# Rayleigh enrichment of a trace impurity: methane in liquefied carbon dioxide

## Problem

A rigid cylinder of inner volume $V$ = 0.04 m³ contains liquid carbon dioxide under its vapour. At the start the liquid fills $V_{L0}$ = 0.03 m³ and carries methane at a mole fraction $x_0$ = 4.0 ppm, where 1 ppm means 1 µmol/mol. The liquid surface has the area $S$ = 0.03 m². Gas is drawn from the top at the steady rate $q$ = 0.001 mol/s while the temperature is held constant. The process being fed accepts at most $y_s$ = 2.0 ppm of methane. The mass of a carbon dioxide molecule is $m$ = 44 amu.

Treat the contents as a model system with the assumed parameters below. Every numerical result belongs to this model.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Methane mole fraction in the vapour divided by that in the liquid | $K$ | 5 |
| The same ratio for a second model impurity | $K_2$ | 0.2 |
| Molar density of the liquid | $c_L$ | 20000 mol/m³ |
| Molar density of the vapour | $c_V$ | 2500 mol/m³ |
| Diffusion coefficient of methane in the liquid | $D$ | 10⁻⁸ m²/s |
| Thickness of an unstirred layer under the surface | $\delta$ | 0.1 mm |

**(a)** Neglecting the material stored in the vapour space, find the methane fraction in the liquid and in the delivered gas as functions of the fraction $f$ of liquid left.

**(b)** How much gas must be vented before the limit is met, how long does this take, and what share of the methane leaves with it?

**(c)** Repeat the calculation of the vented amount with the vapour space included.

**(d)** The second impurity starts at the same $x_0$ and has the same limit $y_s$. How much gas meets both limits?

**(e)** How does the unstirred layer change the vented amount of part (b)?

## Solution

### On the symbols and the premises

Let $L$ be the amount of liquid, $G$ the amount of vapour in the cylinder and $W$ the amount withdrawn, all in moles and all counting solvent and impurity together. The impurity mole fraction is $x$ in the liquid and $y$ in the vapour. A subscript 0 marks the start, and $f=L/L_0$. The initial liquid is

$L_0=c_LV_{L0}$ = (20000 mol/m³)(0.03 m³) = 600 mol,

and its mass, counted as carbon dioxide, is $L_0N_Am$ = 26.4 kg, with $N_A$ the Avogadro constant.

Four premises are used.

1. Each phase is uniform, the two are in equilibrium, and the gas that leaves has the composition of the vapour.
2. The temperature is constant and the impurity is dilute, so that $c_L$ and $c_V$ are those of the saturated solvent.
3. Nothing reacts, the wall neither takes up nor releases material, and the valve is the sole exit.
4. The vapour space stores no material: $G$ is dropped from the balances.

Part (c) removes premise 4. Part (e) relaxes the uniformity of the liquid in premise 1.

### On why the ratio K is constant

At equilibrium the impurity has the same fugacity in both phases. For a dilute solute Henry's law gives $Hx$ in the liquid, with $H$ the Henry constant. In the vapour the fugacity is $\varphi yp$, with $p$ the pressure and $\varphi$ the fugacity coefficient of the impurity at infinite dilution. Equating the two gives

$$K=\frac{y}{x}=\frac{H}{\varphi p}.$$

Both $H$ and $\varphi$ are functions of temperature and pressure. In the dilute limit $p$ is the saturation pressure of the solvent, which the temperature fixes. Premise 2 therefore makes $K$ constant as long as liquid remains. In the same limit the pressure stays put while $f$ and $x$ change, so a pressure reading determines neither of them.

### (a) On where the exponent comes from

Withdraw a small amount $dW$. By premise 4 it comes from the liquid, so $dL=-dW$. It carries away the impurity amount $y\,dW$, and the inventory $Lx$ of the liquid changes by

$$d(Lx)=-y\,dW=Kx\,dL.$$

The product rule turns the left side into $L\,dx+x\,dL$. Moving the second term to the right gives

$$\frac{dx}{x}=(K-1)\,\frac{dL}{L}.\tag{1}$$

The term $K$ counts the impurity that leaves. The term $-1$ counts the shrinking of the liquid in which the remainder is dissolved. Integration from $(L_0,x_0)$ to $(L,x)$ at constant $K$ gives $\ln(x/x_0)=(K-1)\ln f$, which is the Rayleigh law:

$$x=x_0f^{K-1},\qquad y=Kx_0f^{K-1}.\tag{2}$$

The share of the original impurity still in the cylinder has an exponent larger by one:

$$\frac{Lx}{L_0x_0}=f^{K}.\tag{3}$$

The rate $q$ appears in none of these equations. It sets the clock through $W=L_0(1-f)=qt$, where $t$ is the time since the valve was opened. For methane in the model:

| $f$ | $W$ (mol) | $x$ (ppm) | $y$ (ppm) | Methane left (%) |
|---|---|---|---|---|
| 1 | 0 | 4 | 20 | 100 |
| 3/4 | 150 | 1.27 | 6.33 | 23.7 |
| 1/2 | 300 | 0.250 | 1.25 | 3.12 |
| 1/4 | 450 | 0.0156 | 0.0781 | 0.0977 |

### On which phase is enriched

Since $f$ falls during use, the sign of $K-1$ decides the direction. For $K>1$ the vapour is richer than the liquid, the liquid is progressively stripped, and the first gas is the most contaminated. For $K<1$ the liquid is progressively enriched and the last gas is the most contaminated. For $K=1$ the composition does not change.

The model's methane is of the first kind. The first gas carries $Kx_0$ = 20 ppm, so an analysis of the liquid must be multiplied by $K$ before it is compared with a limit on the gas. The delivered gas stays richer than the original liquid until $Kf^{K-1}=1$, that is, until $f=K^{-1/(K-1)}$ = 0.669.

### On why the vapour must leave continuously

Suppose instead that the amount $L_0(1-f)$ is evaporated in one batch and kept in equilibrium with the remaining liquid before it is removed. The balance is then $x_0=fx+(1-f)Kx$, and

$$x=\frac{x_0}{1+(K-1)(1-f)}.$$

Divide the same total evaporation into $n$ batches, each leaving the fraction $f^{1/n}$ of the liquid it started with. Applying the batch formula $n$ times gives

$$x_n=x_0\left[1+(K-1)\left(1-f^{1/n}\right)\right]^{-n}.$$

For large $n$, $1-f^{1/n}$ approaches $-(\ln f)/n$, so $\ln(x_n/x_0)$ tends to $(K-1)\ln f$. Equation (2) is thus the limit of many small batches. At $f=1/2$, one batch leaves 1.33 ppm, ten batches leave 0.373 ppm, and continuous withdrawal leaves 0.250 ppm. The single batch strips less because all of its vapour has the composition belonging to the final, leanest liquid.

### (b) On the amount to be vented

Set $y=y_s$ in equation (2) and solve for $f$:

$$f_s=\left(\frac{y_s}{Kx_0}\right)^{1/(K-1)}.\tag{4}$$

The bracket is (2 ppm)/(20 ppm) = 0.100, which gives $f_s$ = 0.562. The vented amount is

$W_s=L_0(1-f_s)$ = (600 mol)(0.438) = 263 mol,

or 11.6 kg. The time needed is

$t_s=W_s/q$ = (263 mol)/(0.001 mol/s) = 2.63 × 10⁵ s.

By equation (3) the share of the methane that leaves is $1-f_s^K$ = 94.4 %, at the cost of 43.8 % of the liquid.

### On the difference between gas passing and gas collected

The value $y=Kx$ describes the gas passing the valve at one moment. A vessel that collects everything from the start holds the mean

$$\bar y=\frac{1}{1-f}\int_f^1Kx_0f'^{\,K-1}\,df'=x_0\,\frac{1-f^K}{1-f}.\tag{5}$$

The vented gas has $\bar y$ = 8.63 ppm. The same integral taken from 0 to $f$ and divided by $f$ shows that all the gas still to come averages $x_0f^{K-1}$. This is the present liquid fraction $x$, without a factor $K$, because the remaining liquid evaporates completely. After venting, that mean is $y_s/K$ = 0.400 ppm.

The two portions account for the whole inventory. The vented gas holds $W_s\bar y$ = 2265 µmol and the remaining liquid holds 135 µmol, which add up to $L_0x_0$ = 2400 µmol.

### (c) On what the vapour space adds

The vapour holdup is the material stored above the liquid. In a rigid cylinder the two phases share a fixed volume, $L/c_L+G/c_V=V$. With $r=c_V/c_L$ = 0.125 this reads

$$G=c_VV-rL,\qquad dW=-d(L+G)=-(1-r)\,dL.\tag{6}$$

Of each mole that evaporates, the fraction $r$ stays behind to fill the space vacated by the liquid. The vapour amount grows from $G_0$ = 25 mol to $c_VV$ = 100 mol when the last liquid disappears. Weighing the contents measures $L+G=c_VV+(1-r)L$, so $f$ is no longer the fraction of the net mass that remains. At $f=0$ the cylinder still holds 16 % of its initial contents.

The impurity inventory is now $Lx+Gy=Ax$, where

$$A=L+KG=Kc_VV+(1-Kr)L.$$

The quantity $A$ is the amount of liquid that would hold the same impurity as both phases together. Since $x_0$ refers to the liquid after equilibration, the mole fraction of the whole initial charge is $x_0A_0/(L_0+G_0)$ = 4.64 ppm.

The balance $d(Ax)=-Kx\,dW$, with $dA=(1-Kr)\,dL$ and equation (6), becomes

$$A\,dx+(1-Kr)\,x\,dL=K(1-r)\,x\,dL.$$

The terms in $Kr$ cancel, leaving

$$\frac{dx}{x}=(K-1)\,\frac{dL}{A}.\tag{7}$$

This is equation (1) with $A$ in place of $L$ in the denominator. Substituting $dL=dA/(1-Kr)$ and integrating gives

$$x=x_0\left(\frac{A}{A_0}\right)^{\mu},\qquad \mu=\frac{K-1}{1-Kr}.\tag{8}$$

If $Kr=1$, then $A$ is constant and equation (7) integrates to $x=x_0\exp[-(K-1)(L_0-L)/A_0]$. If $c_V\to0$, then $A\to L$ and $\mu\to K-1$, which restores equation (2).

For methane, $A_0$ = 600 mol + 5 × 25 mol = 725 mol and $\mu$ = 10.7. The limit $Kx=y_s$ is reached at

$$A_s=A_0\left(\frac{y_s}{Kx_0}\right)^{1/\mu},\qquad L_s=\frac{A_s-Kc_VV}{1-Kr}.\tag{9}$$

These give $A_s$ = 584 mol and $L_s$ = 225 mol, so that $f$ = 0.374. The vented amount is

$(1-r)(L_0-L_s)$ = (0.875)(375 mol) = 328 mol,

or 14.5 kg. This is 25 % more than in part (b).

### On the condition for neglecting the holdup

The denominators of equations (1) and (7) differ by the factor $A/L=1+\varepsilon$, where

$$\varepsilon=\frac{KG}{L}$$

is the impurity in the vapour divided by the impurity in the liquid. The relevant ratio thus contains $K$ as well as the amounts of the two phases. Write $x_R$ for the result of equation (2) and $x_H$ for that of equation (8) at the same $f$. Subtracting the integrals of equations (1) and (7) gives

$$\ln\frac{x_H}{x_R}=(K-1)\int_L^{L_0}\frac{\varepsilon(L')}{1+\varepsilon(L')}\,\frac{dL'}{L'}.$$

The integral is positive, so the holdup weakens the stripping for $K>1$ and weakens the enrichment for $K<1$. During withdrawal $G$ rises and $L$ falls, so $\varepsilon$ is largest at the end point. With that final value,

$$\left|\ln\frac{x_H}{x_R}\right|\le|K-1|\,\frac{\varepsilon}{1+\varepsilon}\,\ln\frac1f.\tag{10}$$

Equation (2) therefore approximates the composition at a given $f$ wherever the right side is small compared with 1. By equation (6) the amount withdrawn at that $f$ is $(1-r)L_0(1-f)$, so approximating it by $L_0(1-f)$ requires $r\ll1$. For methane at $f=1/2$, the vapour amount is 0.208 of the liquid amount, but $\varepsilon$ = 1.04: the vapour holds more methane than the liquid. The logarithm is 0.974, against a bound of 1.41. The delivered gas carries 3.31 ppm, where equation (2) gives 1.25 ppm.

### (d) On an impurity that stays behind

In the dilute limit each impurity obeys its own balance, so the formulas apply to the second one with $K_2$ in place of $K$. Its first gas carries $K_2x_0$ = 0.800 ppm, below the limit. Because $K_2<1$, the value rises during use, and equation (4) now marks the end of the acceptable gas: $f_2$ = 0.318.

Both limits are met for $f_2\le f\le f_s$. Without holdup the usable amount is

$L_0(f_s-f_2)$ = (600 mol)(0.244) = 147 mol.

With holdup the second impurity has $A_0$ = 605 mol and $\mu$ = −0.821, and equation (9) puts its crossing at $L_2$ = 183 mol, or $f$ = 0.304. The usable amount becomes

$(1-r)(L_s-L_2)$ = (0.875)(42.0 mol) = 36.8 mol,

about a quarter of the previous figure. Most of the loss comes from the shift of the methane crossing. For the second impurity at $f=1/2$, $\varepsilon$ is 0.0417, and equation (10) bounds the magnitude of the logarithm by 0.0222.

The plot compares the delivered gas with and without the vapour holdup, showing $y$ against the amount withdrawn $W$ for methane ($K$ = 5) and the second impurity ($K_2$ = 0.2), both starting at $x_0$ = 4.0 ppm in the liquid. The holdup delays the fall of methane to the limit $y_s$ from $W$ = 263 mol to 328 mol, and it brings the rise of the second impurity to that limit forward from 409 mol to 365 mol. The range that meets both limits thus shrinks from both ends, to the interval between the two vertical lines.

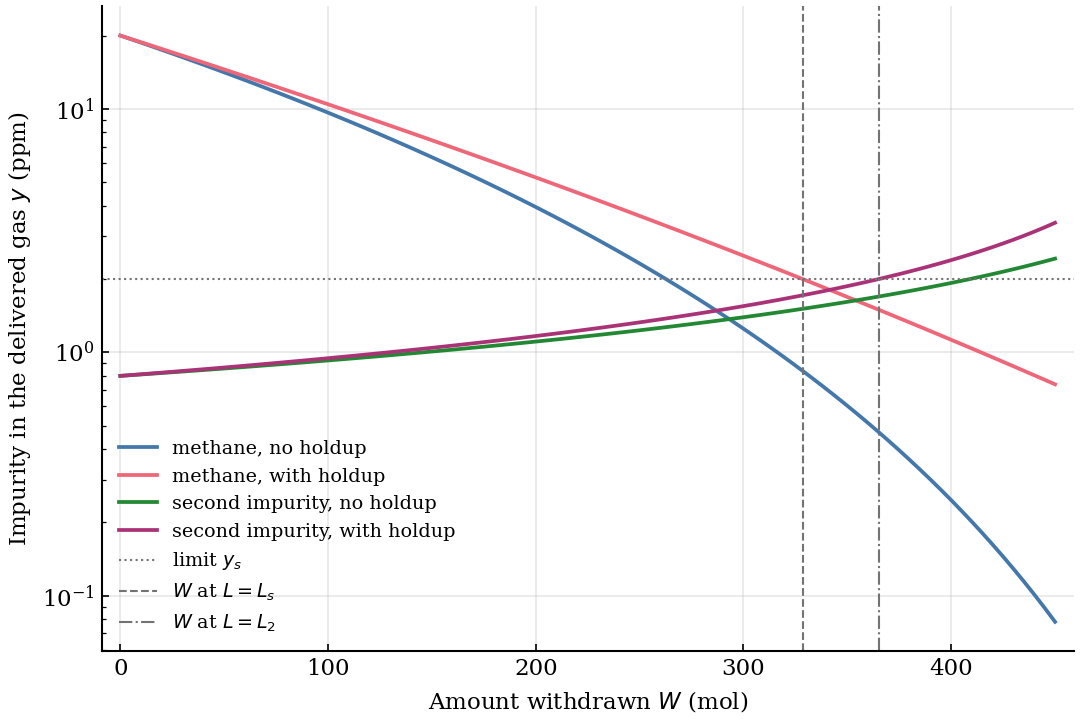

### On the last drop

For $K_2<1$, equation (2) makes $x$ grow without bound as $f\to0$, although the amount of impurity, proportional to $f^{K_2}$, tends to zero. The formula would reach $x=1$ at $f=x_0^{1/(1-K_2)}$ = 1.8 × 10⁻⁷, so the dilute premise excludes that end of the curve. Moreover, $\varepsilon$ diverges as $L\to0$ for any positive $K$, so premise 4 cannot be kept there for either impurity.

Equation (8) has a finite end point, since $A$ tends to $Kc_VV$:

$$y_{\mathrm{end}}=Kx_0\left(\frac{Kc_VV}{A_0}\right)^{\mu}.$$

This is 0.380 ppm for methane and 13.1 ppm for the second impurity. Afterwards the cylinder holds one uniform phase. Its balance $d(Gy)=y\,dG$ gives $dy=0$, so the remaining gas is delivered at these compositions.

### (e) On how slow "slowly" is

Return to premise 4 and let the liquid be well mixed except for the layer of thickness $\delta$ under the surface. Take transport through the layer as steady, neglect the impurity stored in it, and keep equilibrium at the surface itself. Seen from the surface, liquid flows upward at the speed

$u=q/(c_LS)$ = (0.001 mol/s)/[(20000 mol/m³)(0.03 m²)] = 1.67 × 10⁻⁶ m/s.

Let $z$ run upward from the bottom of the layer, and let $\xi(z)$ be the local mole fraction, with $\xi(0)=x$. The impurity flux is the sum of convection and Fick diffusion. At every height it equals the flux $c_Luy$ carried off by evaporation:

$$u\xi-D\frac{d\xi}{dz}=uy,\qquad\text{so that}\qquad \xi=y+(x-y)\,e^{uz/D}.$$

Define the Péclet number $P=u\delta/D$. The surface condition $y=K\xi(\delta)$ reads $y=K[y+(x-y)e^{P}]$, and solving it for $y/x$ gives

$$K_{\mathrm{eff}}=\frac{y}{x}=\frac{K}{1+(K-1)\left(1-e^{-P}\right)}.\tag{11}$$

At constant $q$ and $\delta$ this ratio is constant, so equations (1) to (5) hold with $K_{\mathrm{eff}}$ in place of $K$. For $P\to\infty$ it tends to 1, and the liquid evaporates without any change of composition. Since $1-e^{-P}\le P$,

$$\left|\frac{K}{K_{\mathrm{eff}}}-1\right|\le|K-1|\,P.$$

Withdrawal is therefore slow enough for the equilibrium ratio to apply when $|K-1|P\ll1$.

Here $P$ = (1.67 × 10⁻⁶ m/s)(1.0 × 10⁻⁴ m)/(10⁻⁸ m²/s) = 0.0167, so that $(K-1)P$ = 0.0667 and $K_{\mathrm{eff}}$ = 4.69. Equation (4) then gives $f_s$ = 0.545. The amount to be vented is (600 mol)(0.455) = 273 mol, which is 3.9 % more than in part (b) and a smaller change than the 25 % caused by the vapour holdup.